# Choosing a sticking probability for a deep hole

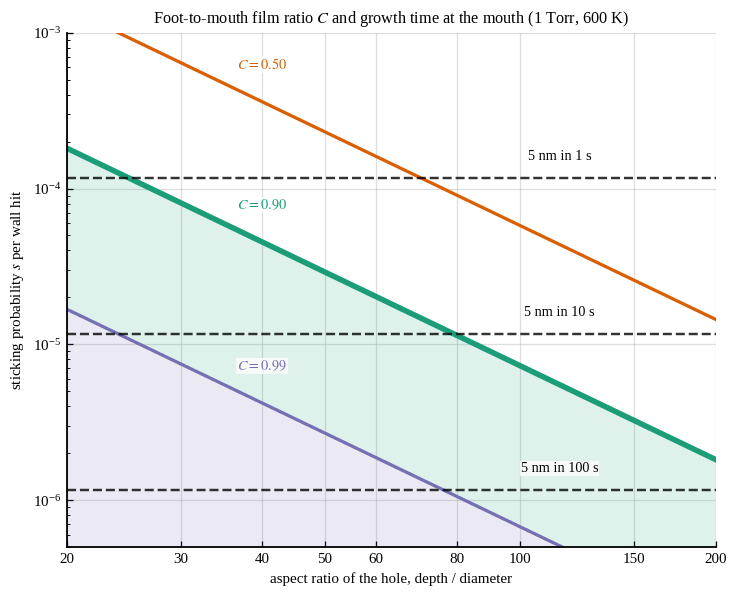

The purpose: line a circular hole of aspect ratio 100 with 5 nm of film, at least 90 per cent as thick on the wall at the foot as at the mouth. The lines come from a diffusion model with an inert bottom, wall collisions only and a constant sticking probability $s$.

1. **The green line sets the ceiling.** Follow the vertical grid line at 100 up to it. Any $s$ above that crossing consumes too much precursor on the way down.

2. **The crossing lies below the "5 nm in 10 s" line.** At 1 Torr, this hole therefore needs more than 10 s. Growth at the mouth is proportional to $s$, so a lower $s$ costs time.

3. **The coloured lines fall two decades per decade of aspect ratio.** A deeper hole has more wall to feed and a longer path to feed it through. Doubling the aspect ratio thus cuts the allowed $s$ to a quarter.

4. **The step from green to violet is about one decade.** When little film is missing, the missing fraction is nearly proportional to $s$. Asking for 99 per cent instead of 90 makes growth about eleven times slower.

5. **Pressure moves only the dashed lines.** More precursor raises supply and consumption alike, so the coloured lines stay put if the reaction remains first order. At 10 Torr of pure precursor, each dashed line drops a decade. In a hole 100 nm wide, gas collisions then lower the diffusivity by only about 3 per cent.

**Choice:** a chemistry and temperature giving $s\approx5\times10^{-6}$. This sits inside the green band, with room for the narrowing of the hole as film grows. The 100 s line lies at $1.16\times10^{-6}$, so the time at 1 Torr is $100\times1.16/5\approx23$ s. If that is too slow, raise the precursor pressure before accepting a larger $s$.